# How neighbouring bitline data shifts DRAM retention

Reversing the data on both adjacent bitlines changes the charge that a cell must still hold to be read correctly. For a cell with constant leakage current $I$, coupling capacitance $C_c$ to each adjacent bitline and neighbour signals of magnitude $s$, the retention time with aiding neighbours exceeds that with opposing neighbours by

$$
\boxed{\Delta t = t_+-t_-=\frac{4C_c s}{I}}
$$

At fixed $s$ this difference does not depend on the storage capacitance. Two derivations follow. The first computes the bitline signal and solves for the moment of failure. The second compares the two failure states through an energy function and never computes the signal.

## Model and conventions

All bitlines are precharged to the same voltage and then left floating or driven to their stated signals. Every voltage below is a deviation from this precharge level.

- The victim cell is written to $V_0>0$ at $t=0$. Leakage removes positive charge from its storage node at the constant rate $I>0$ until the read.
- During the read, the access transistor connects the storage node to the victim bitline until both have the same voltage $v$. Leakage during the read is set to zero.
- The storage capacitance is $C_s$. The victim bitline has capacitance $C_b$ to conductors at fixed potential, and $C_c$ to each of its two neighbours.
- The neighbours have signals $u_1$ and $u_2$ when the sense amplifier decides. Aiding means $u_1=u_2=+s$; opposing means $u_1=u_2=-s$. Their cells are strong: $s$ does not depend on how long the victim has leaked.
- The reference input of the sense amplifier stays at the precharge level. The read is correct when $v\ge\theta$, with the same $\theta>0$ for both data patterns.

The retention time is the last time at which a read is correct. It is $t_+$ for aiding and $t_-$ for opposing neighbours, and both are taken to be positive.

## First derivation: charge balance and threshold crossing

**Cell voltage before the read.** With a linear storage capacitor, constant leakage gives

$$
x(t)=V_0-\frac{It}{C_s}.
$$

**Signal after charge sharing.** Before the read, the victim bitline is at zero deviation, as are its neighbours, so the charge on the combined storage node and bitline is $C_sx$. After charge sharing, the same charge is distributed over all capacitors attached to this node:

$$
C_sx=C_sv+C_bv+C_c(v-u_1)+C_c(v-u_2).
$$

With the total capacitance $C_t=C_s+C_b+2C_c$, this becomes

$$
v=\frac{C_sx+C_c(u_1+u_2)}{C_t}.
$$

A positive neighbour signal raises $v$, which confirms the meaning of "aiding" for a stored high level.

**Failure time.** Inserting $x(t)$ gives

$$
v(t)=\frac{C_sV_0-It+C_c(u_1+u_2)}{C_t}.
$$

This falls linearly with $t$, so it crosses $\theta$ once. Setting $v=\theta$ and solving for $t$ yields

$$
t=\frac{C_sV_0-C_t\theta+C_c(u_1+u_2)}{I}.
$$

The sum $u_1+u_2$ is $+2s$ for aiding and $-2s$ for opposing neighbours. Hence

$$
t_\pm=\frac{C_sV_0-C_t\theta\pm2C_cs}{I},
\qquad
t_+-t_-=\frac{4C_cs}{I}.
$$

Both times are positive if $C_sV_0>C_t\theta+2C_cs$.

**Why the storage capacitance cancels.** The coupled voltage difference between the two patterns at a given time is $4C_cs/C_t$. The signal falls at the rate $I/C_t$. Dividing the first by the second removes $C_t$, and with it $C_s$.

## Second derivation: energy and reciprocity at the threshold

This route holds the victim at $v=\theta$ and asks how much its charge changes when the neighbours are reversed.

**Energy function.** Let $Q$ be the charge on the connected victim bitline and storage node, and let $q_1,q_2$ be the charges on the neighbouring bitlines, all counted from the precharge state. For capacitors without hysteresis, there is a coenergy $W(v,u_1,u_2)$ with

$$
dW=Q\,dv+q_1\,du_1+q_2\,du_2.
$$

Equality of the mixed second derivatives gives the reciprocity relation

$$
\left(\frac{\partial Q}{\partial u_1}\right)_{v,u_2}
=\left(\frac{\partial q_1}{\partial v}\right)_{u_1,u_2}.
$$

**Response of a neighbour.** Let $C_n$ be the capacitance of a neighbour to everything except the victim, with those other conductors at fixed potential. Its charge is

$$
q_1=C_nu_1+C_c(u_1-v),
$$

so $\partial q_1/\partial v=-C_c$. By reciprocity, $\partial Q/\partial u_1=-C_c$. The same argument for the other neighbour gives $\partial Q/\partial u_2=-C_c$.

**From opposing to aiding.** Keep $v=\theta$ and raise $u_1$, then $u_2$, from $-s$ to $+s$. The victim charge at the threshold changes by

$$
Q_+-Q_-=\int_{-s}^{s}(-C_c)\,du_1+\int_{-s}^{s}(-C_c)\,du_2=-4C_cs.
$$

With aiding neighbours, the victim therefore reaches the threshold with less charge of its own.

**From charge to time.** The initial charge $Q_0$ is the same for both patterns. Constant leakage gives $Q_\pm=Q_0-It_\pm$, and subtraction gives

$$
-I(t_+-t_-)=-4C_cs,
\qquad
t_+-t_-=\frac{4C_cs}{I}.
$$

The storage capacitor has not been given a capacitance in this route. Its charge may be any increasing function of its voltage: both failure states have the same storage voltage $\theta$, so its contribution to $Q_+-Q_-$ is zero.

## Numbers for an embedded DRAM model

Take $s=$ 200 mV on short bitlines. The model has these assumed parameters: $C_s=$ 10 fF, $C_b=$ 13 fF, $C_c=$ 1 fF, $V_0=$ 0.5 V, $\theta=$ 50 mV and $I=$ 1 pA. A second model cell has an assumed storage capacitance of 20 fF, with all other parameters and $s$ unchanged.

| Storage capacitance (fF) | $t_+$ (ms) | $t_-$ (ms) | $t_+-t_-$ (ms) |
|---|---:|---:|---:|
| 10 | 4.15 | 3.35 | 0.800 |
| 20 | 8.65 | 7.85 | 0.800 |

The larger capacitor lengthens both retention times and leaves their difference unchanged. In charge terms, reversing both neighbours costs $4C_cs=$ 0.800 fC in either cell. Reversing one neighbour costs half of this and shortens retention by $2C_cs/I$.

## What "fixed $s$" means when the neighbours float

Suppose each neighbour is a floating bitline connected to its own freshly written cell. Let it have the same total capacitance $C_t$ as the victim, and let the bitline beyond it stay at the precharge level. If its cell supplies the charge $\pm q$, charge balance on the neighbour gives

$$
C_tu_\pm=\pm q+C_cv.
$$

At the victim's threshold, $v=\theta$, and therefore

$$
u_\pm=\pm\frac{q}{C_t}+\frac{C_c\theta}{C_t}.
$$

The two polarities now have slightly unequal magnitudes, but the term containing $\theta$ cancels in their difference. Repeating the integration of the second derivation between $u_-$ and $u_+$ gives

$$
t_+-t_-=\frac{2C_c(u_+-u_-)}{I}
=\frac{4C_c}{I}\frac{q}{C_t}.
$$

The boxed result thus remains valid for floating neighbours if $s$ denotes half the difference between their two signals, $s=q/C_t$.

For neighbour cells written to $\pm V_0$, $q=C_sV_0$ and

$$
s=\frac{C_sV_0}{C_s+C_b+2C_c},
\qquad
\frac{\partial s}{\partial C_s}=\frac{(C_b+2C_c)V_0}{C_t^2}>0.
$$

If all cells receive a larger capacitor at unchanged $V_0$, then $s$ grows and the retention shift grows with it. In the model, the first capacitance gives $s=$ 200 mV, the stated signal. The second gives 286 mV and a shift of 1.14 ms. Independence of storage capacitance is therefore a statement about fixed $s$, not about fixed write voltage.

Does a larger storage capacitor change the retention shift? The plot shows $t_+-t_-$ against $C_s$, once with $s$ held at 200 mV and once with all cells given the same $C_s$ and written to $\pm V_0$ with $V_0=$ 0.5 V; in both cases $C_b=$ 13 fF, $C_c=$ 1 fF and $I=$ 1 pA. The shift stays constant at fixed $s$ but grows with $C_s$ at fixed write voltage, and the two curves cross at 10 fF, where the written cells give just the stated signal.

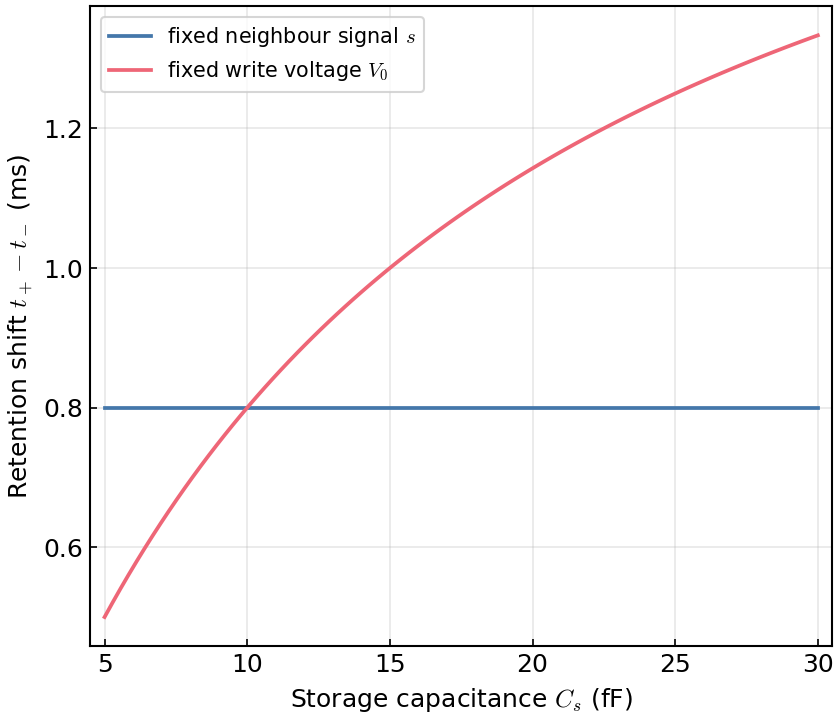

## Consequence for retention statistics

Consider cells that differ in $I$ alone. The first derivation gives $t_\pm=Q_{r,\pm}/I$, where $Q_{r,\pm}=C_sV_0-C_t\theta\pm2C_cs$ is the charge that may leak away before failure. Therefore

$$
\frac{t_+}{t_-}=\frac{Q_{r,+}}{Q_{r,-}}=r
$$

is the same for every cell, while $t_+-t_-$ is inversely proportional to its leakage. If $F_\pm(t)$ is the fraction of cells with retention time at most $t$, then

$$
F_-(t)=F_+(rt).
$$

On a logarithmic time axis, reversing the neighbours moves the whole distribution to shorter times by $\ln r$ without changing its shape. For the first model cell, $r=$ 1.24.

## What each route assumes

Both routes assume constant leakage equal for the two patterns, the same initial victim charge, complete charge sharing without leakage, a linear coupling $C_c$ to each neighbour, and the same threshold and reference for both patterns. Both take $s$ as independent of the victim's leakage time.

| Point | Charge balance | Energy and reciprocity |
|---|---|---|
| Storage capacitor | Linear, with capacitance $C_s$ | Charge is any increasing, hysteresis-free function of voltage |
| Victim bitline capacitance | Linear, with value $C_b$ | Charge to fixed conductors may also be any increasing, hysteresis-free function of voltage |
| Central physical premise | Charge conservation on the victim node | Existence of a coenergy, hence reciprocity, and charge conservation during leakage and sharing |
| What is obtained | Both retention times and their difference | The difference alone |